Dear Ingrid,

The gallium atoms that leave your effusion cell carry a mean translational energy of $2kT$, while the atoms in the vapour behind the opening carry $3kT/2$. Both values belong to the same temperature $T$. The two averages differ because an opening selects molecules by the rate at which they arrive, and fast molecules arrive at a higher rate. The same selection fixes the angular distribution. Below I derive both distributions, and then apply them to your cell and a wafer in front of it.

## Premises and conventions

I use five premises.

1. The gas in the cell is dilute, classical and non-relativistic, at rest as a whole, with uniform number density $n$ and temperature $T$. Its molecules have mass $m$ and a Maxwellian velocity distribution.
2. The opening is flat, with area $A$, and is small enough that the molecules approaching it from inside still have the density and velocity distribution of the closed gas.
3. The wall around the opening has no thickness. A molecule that reaches the opening from inside therefore passes through with its velocity unchanged.
4. Outside there is a vacuum. No molecules come back, and those that have left do not collide with one another.
5. No external force acts on the molecules.

The $z$ axis points outward along the normal of the opening. The angle $\theta$ is measured from this axis, $\phi$ is the azimuth, and $d\Omega=\sin\theta\,d\theta\,d\phi$. Outgoing molecules have $0\le\theta<\pi/2$. The symbol $v$ denotes the speed, $k$ is Boltzmann's constant, and

$$a=\frac{m}{2kT}.$$

"Energy" means the translational energy $E=mv^2/2=kT\,av^2$. Averages over the effusing molecules give each crossing molecule the same weight. Near the end I compare this with an average over the molecules present in a volume of the beam.

## Counting the crossings

By premise 1, the number of molecules per unit volume with velocity in the element $d^3v$ is $n f(v)\,d^3v$, where

$$f(v)=\left(\frac{a}{\pi}\right)^{3/2}e^{-av^2}. \tag{1}$$

Choose one such velocity, with $v_z>0$, and a short time $dt$. A molecule with this velocity crosses the opening during $dt$ if it starts inside the oblique cylinder whose base is the opening and whose edge is the vector $-\mathbf v\,dt$. The height of the cylinder along the normal is $v_z\,dt=v\cos\theta\,dt$, so its volume is $A v\cos\theta\,dt$.

Collisions do not alter this count to first order in $dt$. The number of molecules in the cylinder is proportional to $dt$, and the probability that one of them collides during $dt$ is also proportional to $dt$. The resulting loss is of order $dt^2$. The gain from molecules scattered into the chosen velocity element is of the same order. Both vanish from the rate as $dt\to0$.

The crossing rate is therefore the density in the velocity element times the volume swept per unit time. With $d^3v=v^2\,dv\,d\Omega$,

$$d\dot N=nA\,v\cos\theta\,f(v)\,v^2\,dv\,d\Omega
= nA\,\bigl[v^3f(v)\,dv\bigr]\bigl[\cos\theta\,d\Omega\bigr]. \tag{2}$$

The first bracket contains the speed alone and the second contains the direction alone. The limits of $v$ do not depend on $\theta$, nor those of $\theta$ on $v$. Speed and direction are thus statistically independent among the effusing molecules.

## Normalising the two factors

The angular factor integrates over the outgoing hemisphere to

$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\sin\theta\cos\theta\,d\theta=\pi.$$

The probability per unit solid angle is therefore

$$q(\theta)=\frac{\cos\theta}{\pi},\qquad 0\le\theta<\frac{\pi}{2}. \tag{3}$$

This is the cosine law. It refers to unit solid angle. The probability per unit polar angle includes the factor $2\pi\sin\theta$ and equals $2\sin\theta\cos\theta=\sin2\theta$. The first density is greatest along the normal, and the second is greatest at $\theta=\pi/4$.

For the speed factor, set $u=av^2$. Then $du=2av\,dv$ and $v^3dv=u\,du/(2a^2)$, so that

$$\int_0^\infty v^3e^{-av^2}dv=\frac{1}{2a^2}\int_0^\infty u e^{-u}du=\frac{1}{2a^2}.$$

The normalised speed distribution of the effusing molecules is

$$p(v)=2a^2v^3e^{-av^2}
=\frac{m^2}{2k^2T^2}\,v^3\exp\!\left(-\frac{mv^2}{2kT}\right). \tag{4}$$

The same two integrals give the total rate:

$$\frac{\dot N}{A}=n\left(\frac a\pi\right)^{3/2}\frac{1}{2a^2}\,\pi
=\frac{n}{2\sqrt{\pi a}}=n\sqrt{\frac{kT}{2\pi m}}. \tag{5}$$

To express this through the mean speed in the gas, integrate (1) over all directions. The speed distribution in the gas is

$$F(v)=4\pi\left(\frac a\pi\right)^{3/2}v^2e^{-av^2}, \tag{6}$$

and its mean is

$$\bar v=4\pi\left(\frac a\pi\right)^{3/2}\frac{1}{2a^2}=\frac{2}{\sqrt{\pi a}}=\sqrt{\frac{8kT}{\pi m}}.$$

Equation (5) therefore reads $\dot N/A=n\bar v/4$. Dividing (4) by (6) gives

$$p(v)=\frac{v}{\bar v}\,F(v).$$

The speed distribution of the effusing molecules is the distribution in the gas, weighted by the speed.

## The energy distribution

The substitution $u=av^2=E/(kT)$ turns (4) into $p(v)\,dv=u e^{-u}du$. In terms of energy,

$$P(E)=\frac{E}{(kT)^2}\,e^{-E/kT}. \tag{7}$$

Its mean is

$$\langle E\rangle=kT\int_0^\infty u^2e^{-u}du=2kT. \tag{8}$$

The second moment is $(kT)^2\int_0^\infty u^3e^{-u}du=6(kT)^2$. The variance is $6(kT)^2-4(kT)^2=2(kT)^2$, and the standard deviation is $\sqrt2\,kT$.

For the gas inside, the same substitution in (6) gives

$$G(E)=\frac{2}{\sqrt\pi}\,\frac{E^{1/2}}{(kT)^{3/2}}\,e^{-E/kT}, \tag{9}$$

with mean

$$kT\,\frac{2}{\sqrt\pi}\int_0^\infty u^{3/2}e^{-u}du=kT\,\frac{2}{\sqrt\pi}\cdot\frac{3\sqrt\pi}{4}=\frac32kT.$$

The ratio of the two densities is

$$\frac{P(E)}{G(E)}=\frac{\sqrt\pi}{2}\sqrt{\frac{E}{kT}}.$$

It equals one at $E=4kT/\pi$. Below this energy the effusing molecules have the smaller probability density, and above it they have the larger one.

Dividing (7) by (9) compares the two energy densities, which are plotted here as $kT\,P(E)$ and $kT\,G(E)$ against $E/kT$, so that the curves hold for every temperature. They cross at the marked energy $4kT/\pi$. The maximum lies at $kT/2$ for the gas inside and at $kT$ for the effusing molecules.

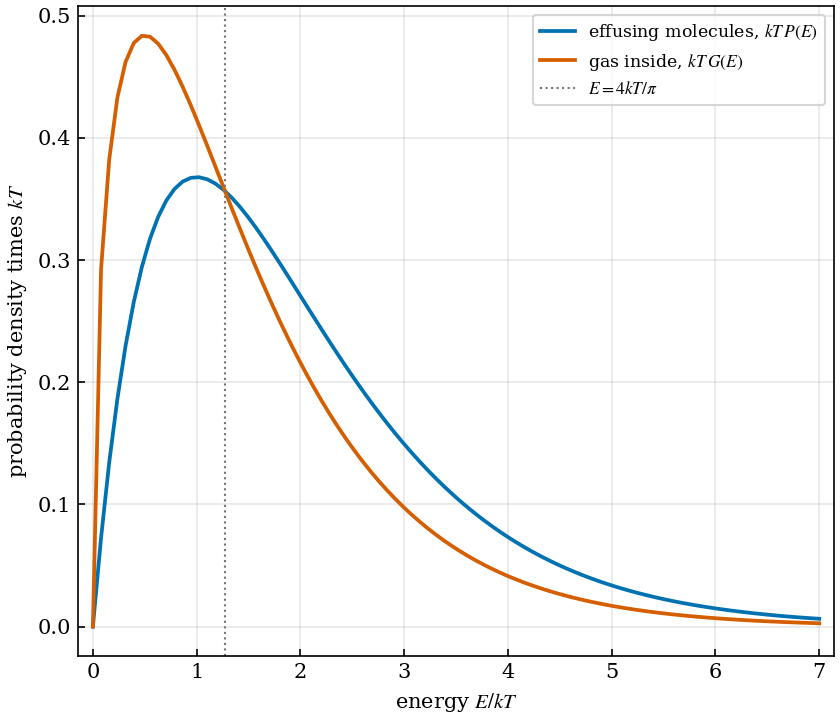

## Where the extra energy sits

A calculation in Cartesian components gives the mean again and locates the additional $kT/2$. The crossing rate per velocity element is proportional to

$$v_z\,e^{-av_z^2}\;e^{-av_x^2}\;e^{-av_y^2},\qquad v_z>0.$$

The two transverse components keep their Gaussian distributions. Each has $\langle v_x^2\rangle=\langle v_y^2\rangle=1/(2a)$ and contributes $kT/2$ to the mean energy.

The normal component has the normalised density $2av_z e^{-av_z^2}$. With $w=av_z^2$ this becomes $e^{-w}dw$, so

$$\left\langle\tfrac12mv_z^2\right\rangle=kT\int_0^\infty w e^{-w}dw=kT.$$

The sum is $kT+kT/2+kT/2=2kT$, in agreement with (8). The extra $kT/2$ belongs to the motion along the normal.

The angular law leads to the same division. From (3),

$$\langle\cos^2\theta\rangle=\int_0^{\pi/2}2\sin\theta\cos^3\theta\,d\theta=\frac12.$$

Since speed and direction are independent, the normal motion carries $2kT\cdot\frac12=kT$ on average.

This division refers to all outgoing directions together. If you select a narrow cone about the normal, the speed distribution within it is still (4), because (2) factorises. The mean energy in the cone is therefore $2kT$ as well, and as the cone narrows this energy goes over entirely into motion along the normal. A collimating aperture that removes molecules by direction alone leaves their energy distribution unchanged.

## Crossing molecules and molecules in flight

A detector that counts arrivals and a detector that responds to the density in its volume weight the speeds differently. Consider a steady beam at a distance $r$ from the opening, with $r$ much larger than the width of the opening. Molecules within $d\Omega$ pass through the area $r^2d\Omega$. Their number density is the rate per unit area divided by the speed. From (2), the density per unit speed is

$$\frac{dn_{\rm beam}}{dv}=\frac{1}{v}\,\frac{nA\,v^3f(v)\cos\theta}{r^2}
=\frac{nA\cos\theta}{r^2}\,v^2f(v). \tag{10}$$

The factor $v$ gained at the opening has cancelled. The molecules present in a small volume of the beam have the speed distribution $F(v)$ of the gas and the mean energy $3kT/2$. The molecules that arrive at a surface have the distribution $p(v)$ and the mean energy $2kT$. For deposition on a wafer, the second average applies.

## Three speeds and a tail

The maximum of (4) follows from

$$\frac{d}{dv}\left(v^3e^{-av^2}\right)=(3v^2-2av^4)e^{-av^2}=0,$$

which gives $v^2=3/(2a)$, or

$$v_{\rm p}=\sqrt{\frac{3kT}{m}}. \tag{11}$$

For the gas, the factor $v^2$ in (6) gives $v^2=1/a$ instead, and the most probable speed is $\sqrt{2kT/m}$.

The mean speed of the effusing molecules is

$$\langle v\rangle=2a^2\int_0^\infty v^4e^{-av^2}dv
=2a^2\cdot\frac{3\sqrt\pi}{8a^{5/2}}
=\sqrt{\frac{9\pi kT}{8m}}. \tag{12}$$

The fraction of effusing molecules with energy above $E_0=\varepsilon kT$ follows from (7) by one integration by parts:

$$S_{\rm eff}(\varepsilon)=\int_\varepsilon^\infty u e^{-u}du=(1+\varepsilon)e^{-\varepsilon}. \tag{13}$$

For the gas inside, integrate (9) by parts and then set $u=s^2$ in the remaining integral:

$$S_{\rm gas}(\varepsilon)=\frac{2}{\sqrt\pi}\int_\varepsilon^\infty u^{1/2}e^{-u}du
=2\sqrt{\frac{\varepsilon}{\pi}}\,e^{-\varepsilon}+\operatorname{erfc}\sqrt\varepsilon. \tag{14}$$

## What reaches a wafer

The fraction of molecules that leave within a cone of half-angle $\theta_0$ about the normal is

$$\int_0^{\theta_0}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_0. \tag{15}$$

Half of all molecules thus leave within $\theta_0=\pi/4$.

Place a flat circular wafer of radius $R$ parallel to the opening, with its centre on the axis at distance $L$. Let $L$ be so large that the opening acts as a point. The wafer fills the cone with $\tan\theta_0=R/L$ and receives the fraction

$$\eta=\frac{R^2}{R^2+L^2}. \tag{16}$$

To find how the arrivals spread over the wafer, take a surface element $dS$ at angle $\theta$. Its distance from the opening is $L/\cos\theta$ and its surface is tilted by $\theta$ against the line of flight, so $d\Omega=dS\cos^3\theta/L^2$. With (3), the arrival rate per unit area is

$$j(\theta)=\dot N\,\frac{\cos^4\theta}{\pi L^2}. \tag{17}$$

One factor $\cos\theta$ comes from the opening, one from the tilt of the wafer, and two from the longer path. The ratio of edge to centre is $\cos^4\theta_0=\left[L^2/(L^2+R^2)\right]^2$. The energy distribution of the arriving molecules is (7) at every point of the wafer, since speed and direction are independent.

## Your gallium cell

Take atomic gallium vapour at 1200 K with an atomic mass of 69.723 amu. The wafer has a radius of 50 mm and its centre lies 250 mm from the opening. As an energy mark I choose 0.5 eV.

The thermal energy is $kT=$ 103.4 meV, and the mark lies at $\varepsilon=$ 4.84. Equations (4) to (14) then give:

| Quantity | Effusing atoms | Vapour in the cell |
|---|---|---|
| Mean translational energy | 206.8 meV | 155.1 meV |
| Most probable speed | 655 m/s | 535 m/s |
| Mean speed | 711 m/s | 604 m/s |
| Fraction above the energy mark | 0.0464 | 0.0216 |

The energies of the effusing atoms have a standard deviation of 146.2 meV. Above the mark, the effusing fraction is 2.15 times the fraction in the vapour.

By (16), the wafer intercepts a fraction 0.0385 of the effusing atoms. The remaining fraction, 0.962, travels past it toward other surfaces of the chamber. By (17), the arrival rate at the wafer edge is 0.925 times that at the centre. Each atom that reaches the wafer, at the edge as at the centre, brings a mean translational energy of $2kT=$ 206.8 meV.

Yours,

Henrik